# Charge sensitivity and electric drive of a planar Ge hole qubit

## Problem

A model planar Ge hole qubit sits in a nearly in-plane field $\mathbf B=B(\cos\theta,0,\sin\theta)$, where $z$ is the growth axis. One gate has static voltage $V$ and carries the drive $V_{\rm ac}\cos\omega t$, so $V_{\rm ac}$ is a peak amplitude. The matrix $g$ is diagonal at the working point, and $g'=dg/dV$. Since $B_y=0$, the $y$ columns of both matrices drop out.

| Quantity | Value |
|---|---|
| $B$ (given) | 0.2 T |
| $\theta$ (given) | 1° |
| $V_{\rm ac}$ (given) | 5 mV |
| $g_{xx},\ g_{zz}$ (assumed) | 0.3, 12 |
| $g'_{xx},\ g'_{yx},\ g'_{zx}$ (assumed) | 1.0, 0.4, −0.5 V⁻¹ |
| $g'_{xz},\ g'_{yz},\ g'_{zz}$ (assumed) | 0.2, 0.3, 1.0 V⁻¹ |

1. Relate the slope $dE/dV$ of the spin splitting to the resonant Rabi frequency $f_R$.
2. Evaluate both.
3. Find the smallest positive $\theta$ with $dE/dV=0$, and $f_R$ there at the same $B$ and $V_{\rm ac}$.

## Solution

### 1. Sum rule

**Premises.** The hole stays in its lowest Kramers doublet, $g$ does not depend on $\mathbf B$, and the drive is weak enough for first order in $V_{\rm ac}$ and the rotating-wave approximation. The basis states obey $\langle\psi_i|\partial_V\psi_j\rangle=0$, so the drive enters through the full matrix $g'$, including its antisymmetric part:

$$H=\frac{\mu_B}{2}\,\boldsymbol\sigma\cdot g(V)\mathbf B .$$

Let $\mathbf u=g\mathbf B$, $\mathbf w=g'\mathbf B$ and $\mathbf n=\mathbf u/|\mathbf u|$. The eigenvalues $\pm\mu_B|\mathbf u|/2$ give

$$E=\mu_B|\mathbf u|,\qquad \frac{dE}{dV}=\mu_B\,\mathbf n\cdot\mathbf w .$$

The drive adds $\tfrac12\mu_BV_{\rm ac}\cos\omega t\;\boldsymbol\sigma\cdot\mathbf w$. At $\hbar\omega=E$, go to the frame rotating about $\mathbf n$ at $\omega$. The part of $\mathbf w$ along $\mathbf n$ averages to zero. The transverse part $\mathbf w_\perp$ keeps half its amplitude:

$$H_{\rm rot}=\frac{\mu_BV_{\rm ac}}{4}\,\boldsymbol\sigma\cdot\mathbf w_\perp .$$

The flip probability is $\sin^2(\pi f_Rt)$, with

$$hf_R=\frac{\mu_BV_{\rm ac}}{2}|\mathbf w_\perp|,\qquad |\mathbf w_\perp|=|\mathbf n\times\mathbf w| .$$

Pythagoras, $|\mathbf w|^2=(\mathbf n\cdot\mathbf w)^2+|\mathbf w_\perp|^2$, then gives

$$\boxed{\left(\frac{dE}{dV}\right)^2+\left(\frac{2hf_R}{V_{\rm ac}}\right)^2=\mu_B^2|g'\mathbf B|^2}$$

### 2. Numbers

The vectors are

- $\mathbf u$ = (0.0600, 0, 0.0419) T
- $\mathbf w$ = (0.201, 0.0810, −0.0965) T/V

Hence

- $E/h$ = 1.02 GHz
- $(dE/dV)/h$ = 1.53 MHz/mV
- $f_R$ = 7.36 MHz, so $2f_R/V_{\rm ac}$ = 2.94 MHz/mV
- $\mu_B|g'\mathbf B|/h$ = 3.32 MHz/mV, the root of the sum of the two squares

Both $f_R$ and $V_{\rm ac}(dE/dV)/h$ are below one hundredth of $E/h$, in line with the weak-drive premise.

### 3. Zero slope

The condition $\mathbf u\cdot\mathbf w=0$, divided by $B^2\cos^2\theta$, is a quadratic in $t=\tan\theta$:

$$rt^2+qt+p=0,$$

$$p=g_{xx}g'_{xx},\quad q=g_{xx}g'_{xz}+g_{zz}g'_{zx},\quad r=g_{zz}g'_{zz}.$$

Here $q<0$ and $p,r>0$, so the smaller positive root is

$$t=\frac{-q-\sqrt{q^2-4pr}}{2r}.$$

It gives $\theta$ = 3.27°. With zero slope the sum rule reduces to

$$f_R=\frac{\mu_BV_{\rm ac}|g'\mathbf B|}{2h},$$

which is 8.25 MHz, with the drive retuned to $E/h$ = 2.09 GHz. This $f_R$ exceeds that of part 2 although $|g'\mathbf B|$ is smaller: the whole of $g'\mathbf B$ is now transverse and drives the spin.

The curve of $2f_R/V_{\rm ac}$ touches that of $\mu_B|g'\mathbf B|/h$ at $\theta$ = 3.27°, where the slope $(dE/dV)/h$ passes through zero. All three are plotted against the field angle at $B$ = 0.2 T, with $g$ and $g'$ held at the values in the table.

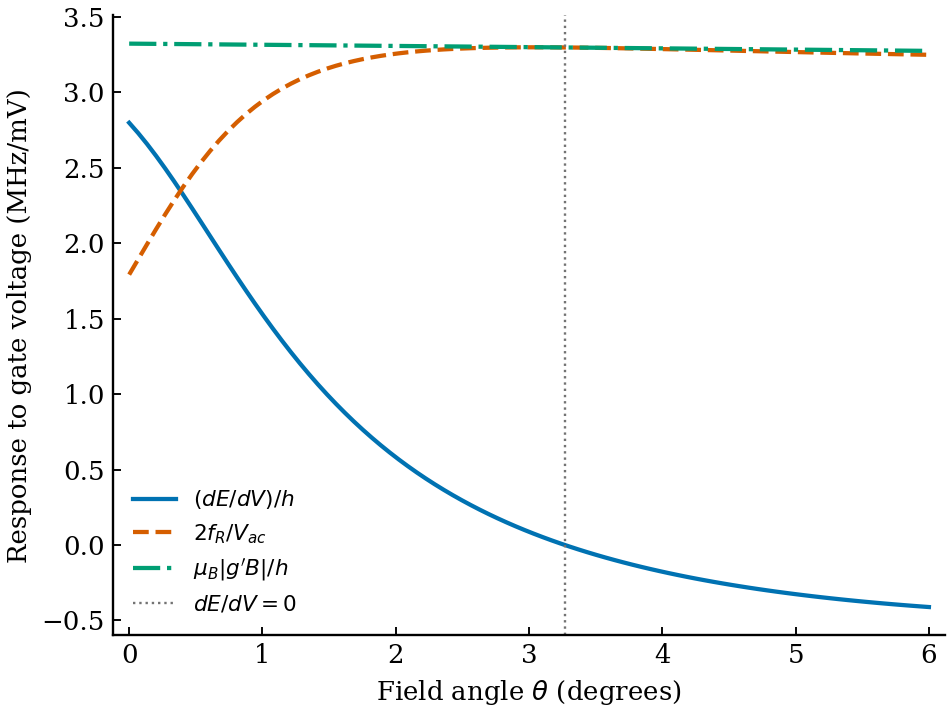

